# Resonant scatter from replicated roughness in a multilayer

Roughness copied from interface to interface scatters with fixed phase relations. Independent roughness with the same spectrum does not. The problems below derive the ratio of the two scattered intensities and apply it to a model silicon–germanium superlattice.

**Conventions and premises**

- The $z$ axis points up, out of the wafer. Plane waves are written $e^{i\mathbf k\cdot\mathbf r}$ with time factor $e^{-i\omega t}$. Grazing angles $\alpha$ are measured from the surface, in air.
- The outer surface is flat. Below it, waves propagate with one real mean refractive index $n=1-\delta$, so there is no absorption.
- Each detected wave has scattered once. Every interface therefore receives the same incident amplitude.
- Inside the stack, $\kappa_i$ and $\kappa_s$ are the positive magnitudes of the vertical wave-vector components of the incident and scattered waves. The incident wave travels down and the scattered wave travels up.
- $\mathbf Q$ is the in-plane part of the wave-vector transfer. Diffuse scatter means $\mathbf Q\neq 0$.
- "Gain" is the mean diffuse intensity of a stack divided by that of a stack with uncorrelated roughness, at the same directions and with the same roughness spectrum on every rough interface.

## Problem 1. One rough interface

An interface has mean height $z_j$ and local height $z_j+h_j(x,y)$. The permittivity below it exceeds the permittivity above it by $\Delta_j$, which may be negative. Find its diffuse amplitude to first order in $h_j$.

**Solution.** The incident wave contributes $e^{i\mathbf k_i\cdot\mathbf r}$, and projection onto the outgoing wave contributes $e^{-i\mathbf k_s\cdot\mathbf r}$. Their product is $e^{-i\mathbf q\cdot\mathbf r}$ with $\mathbf q=\mathbf k_s-\mathbf k_i$. Since the vertical components are $+\kappa_s$ and $-\kappa_i$,

$$q_z=\kappa_s-(-\kappa_i)=\kappa_i+\kappa_s .$$

Where $h_j>0$, the lower material fills the space between $z_j$ and $z_j+h_j$ and changes the permittivity there by $\Delta_j$. Where $h_j<0$, the reversed integration limits supply the minus sign. The vertical integral is

$$\int_{z_j}^{z_j+h_j}e^{-iq_z z}\,dz
=e^{-iq_z z_j}\,\frac{1-e^{-iq_z h_j}}{iq_z}
=e^{-iq_z z_j}\left(h_j-\frac{iq_z h_j^2}{2}+\dots\right).$$

Keep the linear term and define $\tilde h_j(\mathbf Q)=\int h_j\,e^{-i(Q_x x+Q_y y)}\,dx\,dy$ over the illuminated area. Up to a prefactor common to all interfaces,

$$a_j=\Delta_j\,e^{-iq_z z_j}\,\tilde h_j(\mathbf Q).$$

The flat part of the interface contributes at $\mathbf Q=0$ and is absent from the diffuse amplitude. At a point of height $h_j$, the quadratic term has $q_z|h_j|/2$ times the magnitude of the linear one.

## Problem 2. The phase per period

The stack has period $\Lambda$. Express the phase difference $\psi$ between equivalent interfaces in adjacent periods through the angles in air.

**Solution.** Number the periods downward from $j=0$, so that $z_j=-j\Lambda$. The position factor of Problem 1 becomes

$$e^{-iq_z z_j}=e^{ij\psi},\qquad \psi=(\kappa_i+\kappa_s)\Lambda .$$

A flat surface conserves the in-plane wave vector. With $k=2\pi/\lambda$ in air, its magnitude is $k\cos\alpha$, while the total wave number inside is $nk$. Hence

$$\kappa=k\sqrt{n^2-\cos^2\alpha}$$

for each of the two waves, provided $\cos\alpha<n$. Solving for the angle gives

$$\sin\alpha=\sqrt{(\kappa/k)^2+1-n^2}.$$

The azimuth of the scattered wave does not enter $\kappa_s$. A chosen value of $\psi$ at fixed incidence therefore selects one exit angle, whatever the azimuth.

## Problem 3. Conformal against uncorrelated roughness

A stack has $N$ periods. In each period one interface is rough, with the same contrast $\Delta$, and the other is flat. Compare perfectly conformal roughness, $h_j=h$ for all $j$, with uncorrelated roughness of the same spectrum.

**Solution.** Let $S(\mathbf Q)=\langle|\tilde h_j|^2\rangle$ be the mean spectrum over the illuminated area, equal for all rough interfaces. The mean intensity is

$$\langle I\rangle=\Delta^2\sum_{j=0}^{N-1}\sum_{l=0}^{N-1}e^{i(j-l)\psi}\,\langle\tilde h_j\tilde h_l^*\rangle .$$

*Uncorrelated.* The heights have zero mean and are independent, so the terms with $j\neq l$ vanish. The $N$ diagonal terms give

$$\langle I\rangle_{\rm unc}=N\Delta^2 S .$$

*Conformal.* Each average equals $S$, and the double sum becomes the squared magnitude of a geometric sum:

$$\sum_{j=0}^{N-1}e^{ij\psi}=\frac{e^{iN\psi}-1}{e^{i\psi}-1}
=e^{i(N-1)\psi/2}\,\frac{\sin(N\psi/2)}{\sin(\psi/2)} .$$

The leading phase factor has magnitude one. Therefore

$$\langle I\rangle_{\rm con}=\Delta^2 S\,\frac{\sin^2(N\psi/2)}{\sin^2(\psi/2)},$$

and the gain is

$$\boxed{G_N(\psi)=\frac{\langle I\rangle_{\rm con}}{\langle I\rangle_{\rm unc}}=\frac{\sin^2(N\psi/2)}{N\sin^2(\psi/2)}}$$

The spectrum and the contrast have cancelled. For $N=2$ the result is $G_2=1+\cos\psi$, which runs from 0 to 2. Conformal roughness can thus scatter more or less than uncorrelated roughness, depending on direction.

## Problem 4. Peak, width and mean

For $N\ge2$, find the largest value of $G_N$, the zeros nearest to a peak, and the mean of $G_N$ over one period of $\psi$.

**Solution.** The geometric sum contains $N$ terms of magnitude one, so its magnitude is at most $N$. Equality requires all terms to have the same phase, which means $\psi=2\pi m$ with integer $m$. At these points

$$G_N(2\pi m)=\frac{N^2}{N}=N .$$

The numerator vanishes when $\psi$ is a multiple of $2\pi/N$. Where the denominator does not vanish too, the gain is zero. The zeros nearest to a peak are thus

$$\psi=2\pi m\pm\frac{2\pi}{N},\qquad\text{or}\qquad \Delta q_z=\pm\frac{2\pi}{N\Lambda}\ \text{from the peak}.$$

For the mean, use the double sum. Averaging $e^{i(j-l)\psi}$ over $2\pi$ gives one for $j=l$ and zero otherwise, so

$$\frac{1}{2\pi}\int_0^{2\pi}G_N\,d\psi=\frac{1}{N}\,N=1 .$$

At fixed $\mathbf Q$, replication redistributes the scatter along $q_z$. It raises narrow peaks by $N$ and leaves the mean over a period of $\psi$ unchanged.

## Problem 5. Both interfaces of each period are rough

A superlattice of $N$ periods alternates silicon and a silicon–germanium alloy, and it is embedded in silicon. The alloy layers have thickness $d=f\Lambda$. All $2N$ interfaces carry the same conformal roughness. Find the gain over $2N$ uncorrelated interfaces.

**Solution.** Going down, the permittivity steps by $\Delta$ on entering an alloy layer and by $-\Delta$ on leaving it. The lower interface lies deeper by $d$, which adds the phase $q_z d=f\psi$. The amplitude is

$$\Delta\,\tilde h\,\left(1-e^{if\psi}\right)\sum_{j=0}^{N-1}e^{ij\psi}.$$

With $|1-e^{if\psi}|^2=4\sin^2(f\psi/2)$ and the uncorrelated intensity $2N\Delta^2S$, the gain is

$$G=2\sin^2\!\left(\frac{f\psi}{2}\right)\frac{\sin^2(N\psi/2)}{N\sin^2(\psi/2)} .$$

At order $m$, where $\psi=2\pi m$, this equals $2N\sin^2(\pi m f)$. For an alloy fraction of the period $f=$ 0.6, the first order has a gain of 1.81 times $N$ and the second 0.691 times $N$.

For equal layers, $f=1/2$, the identity $\sin(\psi/2)=2\sin(\psi/4)\cos(\psi/4)$ gives

$$G=\frac{\sin^2(N\psi/2)}{2N\cos^2(\psi/4)} .$$

Odd orders then reach $2N$, the number of rough interfaces, and even orders vanish. The same result follows from the boxed formula. Treat the stack as $M=2N$ interfaces with spacing $\Lambda/2$. The alternating sign adds $\pi$ to each phase step, so the step is $\chi=\psi/2+\pi$ and the gain is $G_M(\chi)$.

## Problem 6. Imperfect replication

Take $M$ interfaces with equal contrast magnitude and phase step $\chi$. Each interface inherits a fraction $r$ of the roughness below it at the given $\mathbf Q$, with $0\le r<1$, and adds an independent part. The added part keeps the spectrum at $S$ on every interface. Find the gain and its value at resonance.

**Solution.** One growth step reads $\tilde h_{\rm new}=r\,\tilde h_{\rm old}+\tilde g$, with $\tilde g$ independent of $\tilde h_{\rm old}$. Constant spectrum requires

$$S=r^2S+\langle|\tilde g|^2\rangle,\qquad \langle|\tilde g|^2\rangle=(1-r^2)S .$$

After $s$ steps the inherited part is $r^s\tilde h_{\rm old}$, and the later additions are independent of it. Hence $\langle\tilde h_j\tilde h_l^*\rangle=r^{|j-l|}S$.

There are $M-s$ pairs with separation $s$. Each pair appears in both orders, which makes the sum real. Dividing by the uncorrelated value $M\Delta^2S$ gives

$$G_{M,r}(\chi)=1+2\sum_{s=1}^{M-1}\left(1-\frac{s}{M}\right)r^s\cos(s\chi).$$

At resonance each cosine is one. The finite sum needed is

$$\sum_{s=1}^{M-1}(M-s)\,r^s=\frac{Mr}{1-r}-\frac{r(1-r^M)}{(1-r)^2},$$

so that

$$G_{M,r}^{\rm peak}=\frac{1+r}{1-r}-\frac{2r(1-r^M)}{M(1-r)^2} .$$

At $r=0$ this is 1. As $r\to1$ it tends to $M$, which recovers perfect replication.

## Problem 7. A silicon–germanium superlattice at the X-ray wavelength

A model superlattice has 10 periods of 10 nm, with equal silicon and alloy thicknesses, embedded in silicon. All its interfaces are rough, and the outer surface is flat. The wavelength is 0.154 nm and the grazing angle of incidence is 0.4°. The mean index decrement is an assumed $\delta=$ 9 × 10⁻⁶.

Find the exit angle of the first-order diffuse resonance, its angular limits and its gain. Then compare this direction with a detector at an exit angle of 0.75°. For imperfect replication, use an assumed $r=$ 0.95 per interface in both directions.

**Solution.**

*Step 1: incident wave.* Problem 2 gives $\kappa_i=k\sqrt{n^2-\cos^2\alpha_i}=$ 0.226 nm⁻¹.

*Step 2: resonance.* The first order requires $\psi=2\pi$, hence

$$\kappa_s=\frac{2\pi}{\Lambda}-\kappa_i .$$

This is 0.402 nm⁻¹. Converting to air gives the exit angle $\alpha_s=$ 0.615°. It exceeds the angle of incidence, so the direction is not the specular one.

*Step 3: angular limits.* The zeros nearest to the peak lie at $\psi=2\pi(1\pm1/N)$. They correspond to

$$\kappa_s=\frac{2\pi}{\Lambda}\left(1\pm\frac1N\right)-\kappa_i ,$$

which gives exit angles of 0.535° and 0.697°.

*Step 4: lateral scale.* For scatter in the plane of incidence, continuing forward, $|Q_x|=k|\cos\alpha_s-\cos\alpha_i|$. The roughness period that produces this scatter is

$$L=\frac{2\pi}{|Q_x|}=\frac{\lambda}{|\cos\alpha_s-\cos\alpha_i|} ,$$

or 4.64 µm at the resonance. The replication factor that matters here is the one for this lateral period.

*Step 5: gain.* The stack has $M=2N=$ 20 rough interfaces. At the resonance, Problem 5 gives $2N$ for perfect replication, and Problem 6 gives the value for the assumed $r$. At the second detector angle, $\kappa_s$ follows from Step 1 with $\alpha_s$ in place of $\alpha_i$. The phase is then $\psi=$ 7.31 rad, and the step between neighboring interfaces is $\chi=\psi/2+\pi$.

| Roughness | Gain at resonance | Gain at 0.75° |
|---|---:|---:|
| Uncorrelated | 1 | 1 |
| Partly replicated, assumed $r$ | 14.6 | 0.870 |
| Perfectly conformal | 20.0 | 0.628 |

At the second angle the perfectly conformal stack scatters less than the uncorrelated one. A single intensity reading there would not separate weaker roughness from stronger replication, because the intensity is the product of the spectrum and the gain.

Step 5 compares two directions, and the figure shows the gain at the exit angles around them, for 10 periods, incidence at 0.4° and the assumed $r=$ 0.95 kept at every angle. Imperfect replication lowers the resonance peak and fills in the zeros beside it. At 0.75° both curves lie below the uncorrelated level.

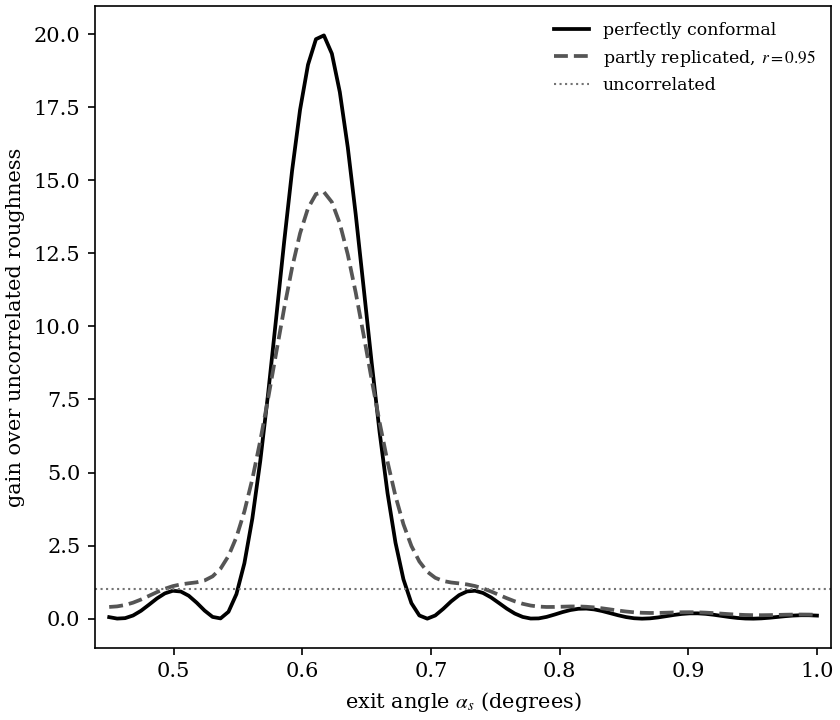

*Step 6: the first-order step.* At the resonance $q_z=2\pi/\Lambda$. For an assumed local height of 0.2 nm, the quadratic term of Problem 1 has $\pi h/\Lambda=$ 0.0628 times the magnitude of the linear term.

For this model, perfect replication multiplies the first-order diffuse intensity by the number of rough interfaces, $2N$. The boxed formula gives that factor once the alternating contrast is included in the phase step.